Dear colleague,

When your undercooled silicon film nucleates and no heat leaves it, its own latent heat warms it. Let the melt start at temperature $T_0$, a distance $\Delta T=T_m-T_0>0$ below the melting temperature $T_m$. The fraction of atoms that has solidified when the film reaches $T_m$ is
\begin{equation}
f_*=\frac{c\,\Delta T}{H}\qquad\left(\Delta T\le \frac{H}{c}\right),
\label{eq:fraction}
\end{equation}
and complete solidification without heat removal requires
\begin{equation}
\Delta T\ \ge\ \Delta T_{\mathrm{hyp}}=\frac{H}{c}.
\label{eq:hyper}
\end{equation}
The warming is called recalescence, and $\Delta T_{\mathrm{hyp}}$ is the hypercooling limit. Below I derive both statements twice, first by following the film as it warms, then by bounding its entropy.

\section*{Conventions}

All extensive quantities are per atom of the film. The pressure is constant, so the heat exchanged equals the change of enthalpy $h$. The heat capacity at constant pressure, $c>0$, is the same for liquid and solid and does not depend on temperature. The latent heat $H>0$ is the enthalpy of the liquid minus that of the solid at $T_m$. Interfaces carry no energy or entropy of their own, and the nucleus counts as $f=0$. With $h_m$ the enthalpy of the liquid at $T_m$, the two phases have
\begin{equation}
h_l(T)=h_m+c\,(T-T_m),\qquad h_s(T)=h_m-H+c\,(T-T_m).
\label{eq:enthalpies}
\end{equation}
Their difference is $H$ at every temperature, so an atom that solidifies in the undercooled film releases the same heat as one that solidifies at $T_m$.

\section*{First derivation: following the heating curve}

Suppose that the film has a uniform temperature $T$ at each instant, and let $f$ be the fraction already solid. Its enthalpy is
\begin{equation}
h=(1-f)\,h_l(T)+f\,h_s(T)=h_m+c\,(T-T_m)-fH .
\end{equation}
Without heat exchange $h$ stays constant. A small step of solidification $df$ therefore changes the temperature by $dT$ with
\begin{equation}
c\,dT-H\,df=0 .
\label{eq:step}
\end{equation}
Integration from the start, where $f=0$ and $T=T_0$, gives a straight heating curve,
\begin{equation}
T(f)=T_0+\frac{H}{c}\,f .
\label{eq:curve}
\end{equation}

Now a premise about growth is needed: the solid grows while $T<T_m$, stops growing at $T_m$, and melts above it. The film then moves along the curve (\ref{eq:curve}) until one of two things happens. Either the temperature reaches $T_m$, or the liquid is used up.

Setting $T(f_*)=T_m$ gives $f_*=c\,\Delta T/H$. If $\Delta T<H/c$, this fraction is less than one. The film arrives at $T_m$ with the fraction $1-f_*$ still liquid, and growth stops there. This is equation (\ref{eq:fraction}).

If $\Delta T>H/c$, the liquid is used up first. Setting $f=1$ in (\ref{eq:curve}) gives the final temperature
\begin{equation}
T_f=T_0+\frac{H}{c}=T_m-\left(\Delta T-\frac{H}{c}\right)<T_m .
\label{eq:final}
\end{equation}
At $\Delta T=H/c$ both events coincide, and the film ends fully solid at $T_m$. Conversely, a film that has solidified completely has $f=1$ and must not be hotter than $T_m$, so $T_0+H/c\le T_m$. This is equation (\ref{eq:hyper}).

\section*{Second derivation: bounding the entropy}

This route does not follow the film in time and does not presuppose where growth stops. It asks which state has the largest entropy among all states with the enthalpy of the undercooled melt,
\begin{equation}
h_0=h_l(T_0)=h_m-c\,\Delta T .
\label{eq:h0}
\end{equation}
At constant pressure and without heat exchange, the film can relax until its entropy is largest at this fixed enthalpy.

The entropies follow from $ds=c\,dT/T$ within each phase and from the entropy of melting $H/T_m$ at $T_m$. With $s_m$ the entropy of the liquid at $T_m$,
\begin{equation}
s_l(T)=s_m+c\ln\frac{T}{T_m},\qquad
s_s(T)=s_m-\frac{H}{T_m}+c\ln\frac{T}{T_m}.
\label{eq:entropies}
\end{equation}
Let $g_i(\theta)=h_i(\theta)-\theta s_i(\theta)$ be the Gibbs energy of phase $i$ at a temperature $\theta$. From (\ref{eq:enthalpies}) and (\ref{eq:entropies}),
\begin{equation}
g_l(\theta)-g_s(\theta)=H\left(1-\frac{\theta}{T_m}\right),
\end{equation}
so the lower of the two, $g(\theta)$, belongs to the solid below $T_m$ and to the liquid above it.

\textbf{The bound.} Take any atom of the film, in phase $i$ and at local temperature $T'$. For an arbitrary reference temperature $\theta>0$,
\begin{equation}
h_i(T')-\theta s_i(T')=g_i(\theta)+c\left[T'-\theta-\theta\ln\frac{T'}{\theta}\right].
\label{eq:excess}
\end{equation}
Since $\ln x\le x-1$, with equality at $x=1$ alone, the bracket is never negative and vanishes if and only if $T'=\theta$. The left side is therefore at least $g(\theta)$. Averaging over all atoms gives $h_0-\theta s\ge g(\theta)$, or
\begin{equation}
s\le B(\theta)=\frac{h_0-g(\theta)}{\theta}\qquad\mbox{for every }\theta>0 .
\label{eq:bound}
\end{equation}
This holds for every distribution of phases and temperatures in the film that has the mean enthalpy $h_0$.

\textbf{The sharpest bound.} Because $dg_i/d\theta=-s_i$, the slope of $B$ is
\begin{equation}
\frac{dB}{d\theta}=\frac{h_i(\theta)-h_0}{\theta^2},
\label{eq:slope}
\end{equation}
where $i$ is the phase with the lower Gibbs energy. Above $T_m$ this is the liquid, and the numerator is $c(\theta-T_0)>0$. Below $T_m$ it is the solid, and the numerator is $c(\theta-T_0)-H$. As $\theta$ approaches $T_m$ from below, this numerator rises to $c\,\Delta T-H$.

\textbf{Case} $c\,\Delta T\le H$. The slope is negative everywhere below $T_m$ and positive above it, so $B$ is smallest at $\theta=T_m$. There $g(T_m)=h_m-T_ms_m$, and the bound reads
\begin{equation}
s\le B(T_m)=s_m-\frac{c\,\Delta T}{T_m}.
\label{eq:smax}
\end{equation}
By (\ref{eq:excess}), equality requires every atom to be at $T_m$. Both phases are then allowed, since their Gibbs energies agree. A mixture at $T_m$ with solid fraction $f$ has the entropy $s_m-fH/T_m$. It meets the bound when
\begin{equation}
\frac{fH}{T_m}=\frac{c\,\Delta T}{T_m},\qquad\mbox{hence}\qquad f=\frac{c\,\Delta T}{H}\le 1 .
\end{equation}
This mixture also has the required enthalpy, $h_m-fH=h_0$. It is the state of largest entropy, and equation (\ref{eq:fraction}) is recovered with the final temperature as an outcome.

\textbf{Case} $c\,\Delta T>H$. The slope now changes sign below $T_m$, at $\theta=T_0+H/c$. Equality in the bound requires every atom to be solid and at this temperature. The enthalpy of that state is $h_m-H+c(T_0+H/c-T_m)=h_0$, as required. The film ends fully solid below $T_m$.

In the first case the solid fraction equals one if and only if $c\,\Delta T=H$; in the second it is one throughout. Complete solidification therefore requires $\Delta T\ge H/c$, which is equation (\ref{eq:hyper}).

\section*{What each route assumes}

Both routes assume constant pressure, no heat exchange, a melt that starts at the uniform temperature $T_0$, two phases of one composition, no interface contributions, and the equal, constant heat capacity $c$.

The first route assumes in addition that the temperature is uniform at every instant and that growth stops at $T_m$. In return it gives the whole heating curve (\ref{eq:curve}).

The second route needs neither of these. It allows hot growth fronts and cold melt side by side on the way. It assumes instead that the film relaxes fully to the state of largest entropy before heat escapes, and it gives the end state alone.

The two meet in the entropy produced along the heating curve. From (\ref{eq:entropies}) and (\ref{eq:step}),
\begin{equation}
ds=\frac{c\,dT}{T}-\frac{H\,df}{T_m}=H\left(\frac1T-\frac1{T_m}\right)df .
\end{equation}
Solidification produces entropy while $T<T_m$ and none at $T_m$, which is consistent with the growth premise of the first route. For $\Delta T\le H/c$, integration up to $f_*$ gives
\begin{equation}
\Delta s=c\left[\ln\frac{T_m}{T_0}-\frac{\Delta T}{T_m}\right].
\label{eq:production}
\end{equation}

You may also ask which heat capacity belongs in the result if the phases differ. Let them be $c_l$ and $c_s$, both positive and constant, and let $H_m$ be the latent heat at $T_m$. The latent heat at $T$ is then $H_m+(c_l-c_s)(T-T_m)$, and constant enthalpy gives
\begin{equation}
T-T_m=\frac{fH_m-c_l\,\Delta T}{(1-f)\,c_l+f\,c_s}.
\label{eq:unequal}
\end{equation}
The denominator is positive, so the film reaches $T_m$ at $f_*=c_l\,\Delta T/H_m$, and the hypercooling limit is $H_m/c_l$. The heat capacity of the liquid decides both.

\section*{Your film, as a model}

For numbers I use a model silicon film with an assumed melting temperature of 1700 K, an assumed latent heat of 0.5 eV per atom and an assumed heat capacity of 3 $k_B$ per atom in both phases. The results below belong to this model.

Your nucleation at 200 K undercooling starts from 1500 K. The solid fraction on reaching $T_m$ is 0.103, so the fraction 0.897 is still liquid. To finish solidification at $T_m$, the heat
\begin{equation}
q=(1-f_*)\,H=H-c\,\Delta T
\end{equation}
must leave the film, which is 0.448 eV per atom.

The hypercooling limit of the model is 1934 K. This exceeds $T_m$ itself, so the required starting temperature $T_m-H/c$ would lie below absolute zero. No undercooling of this model film leads to complete solidification without heat removal.

The preheated substrate sets a tighter bound. Let it be held at $T_{\mathrm{sub}}$, here 900 K, and let no colder body touch the film. A melt that cools by giving heat to the substrate cannot become colder than it, so $\Delta T\le T_m-T_{\mathrm{sub}}$ and
\begin{equation}
f_*\le\frac{c\,(T_m-T_{\mathrm{sub}})}{H}.
\end{equation}
The table lists the model's values; its last line is this bound.

\begin{center}
\begin{tabular}{cccc}
\hline
$\Delta T$ (K) & $f_*$ & $q$ (eV per atom) & $\Delta s/k_B$ per atom\\
\hline
100 & 0.0517 & 0.474 & 0.00540\\
200 & 0.103 & 0.448 & 0.0225\\
400 & 0.207 & 0.397 & 0.0989\\
800 & 0.414 & 0.293 & 0.496\\
\hline
\end{tabular}
\end{center}

\section*{If the underlying oxide warms with the film}

Suppose that a layer of oxide beneath the film also starts at $T_0$, stays at the film's temperature, and has the heat capacity $rc$ per film atom. Film and layer together exchange no heat with the rest. Equation (\ref{eq:step}) becomes $(1+r)\,c\,dT=H\,df$, and the same integration gives
\begin{equation}
f_*=\frac{(1+r)\,c\,\Delta T}{H},\qquad
\Delta T_{\mathrm{hyp}}=\frac{H}{(1+r)\,c},
\label{eq:ballast}
\end{equation}
the first for $\Delta T\le\Delta T_{\mathrm{hyp}}$. The layer takes up heat that the film would otherwise keep, so more of the film solidifies before $T_m$ is reached. For an assumed ratio $r$ of 0.5, the fraction at your undercooling rises from 0.103 to 0.155, and the limit falls to 1289 K. That is still more than the 800 K which the substrate temperature allows. Complete solidification from the coldest permitted melt, $T_0=T_{\mathrm{sub}}$, requires
\begin{equation}
r\ge\frac{H}{c\,(T_m-T_{\mathrm{sub}})}-1 ,
\end{equation}
which is 1.42 in the model. If you want to compare a measured solid fraction with (\ref{eq:fraction}), you therefore need the heat taken up by the oxide during recalescence: leaving it out makes the predicted fraction too small by the factor $1+r$.

Undercooling $\Delta T$ is varied in the figure, which shows the solid fraction at the end of recalescence for the film alone and for two heat-capacity ratios $r$, with $T_m$ = 1700 K, $H$ = 0.5 eV and $c$ = 3 $k_B$ per atom held fixed. Each fraction rises in proportion to $\Delta T$, more steeply for larger $r$. Of the three curves, only the one for $r=2$ reaches complete solidification before the substrate bound of 800 K, at 645 K.

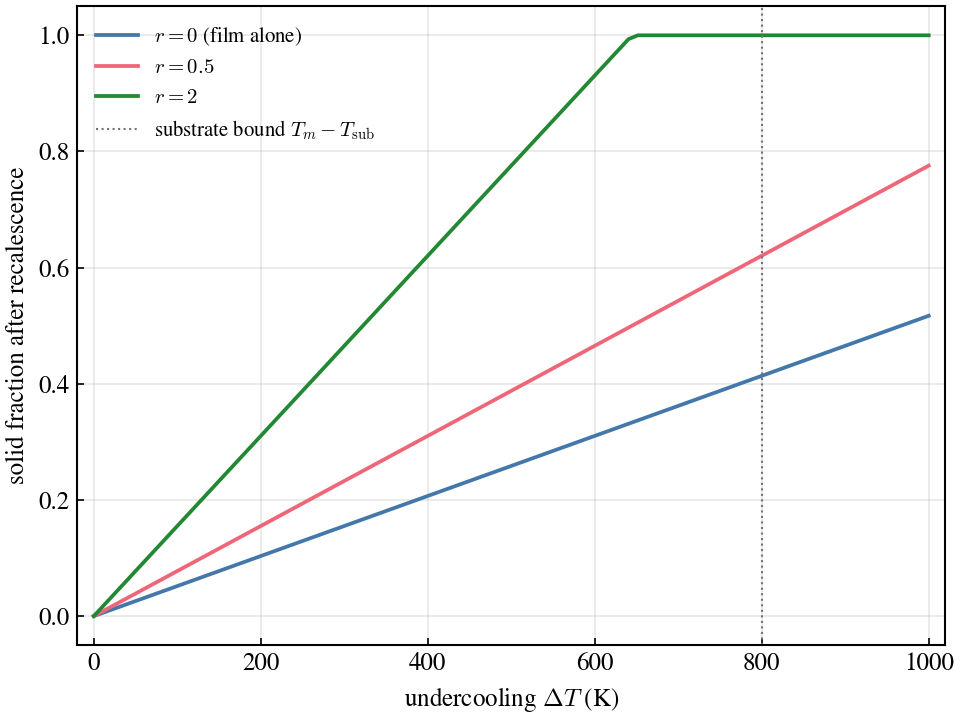

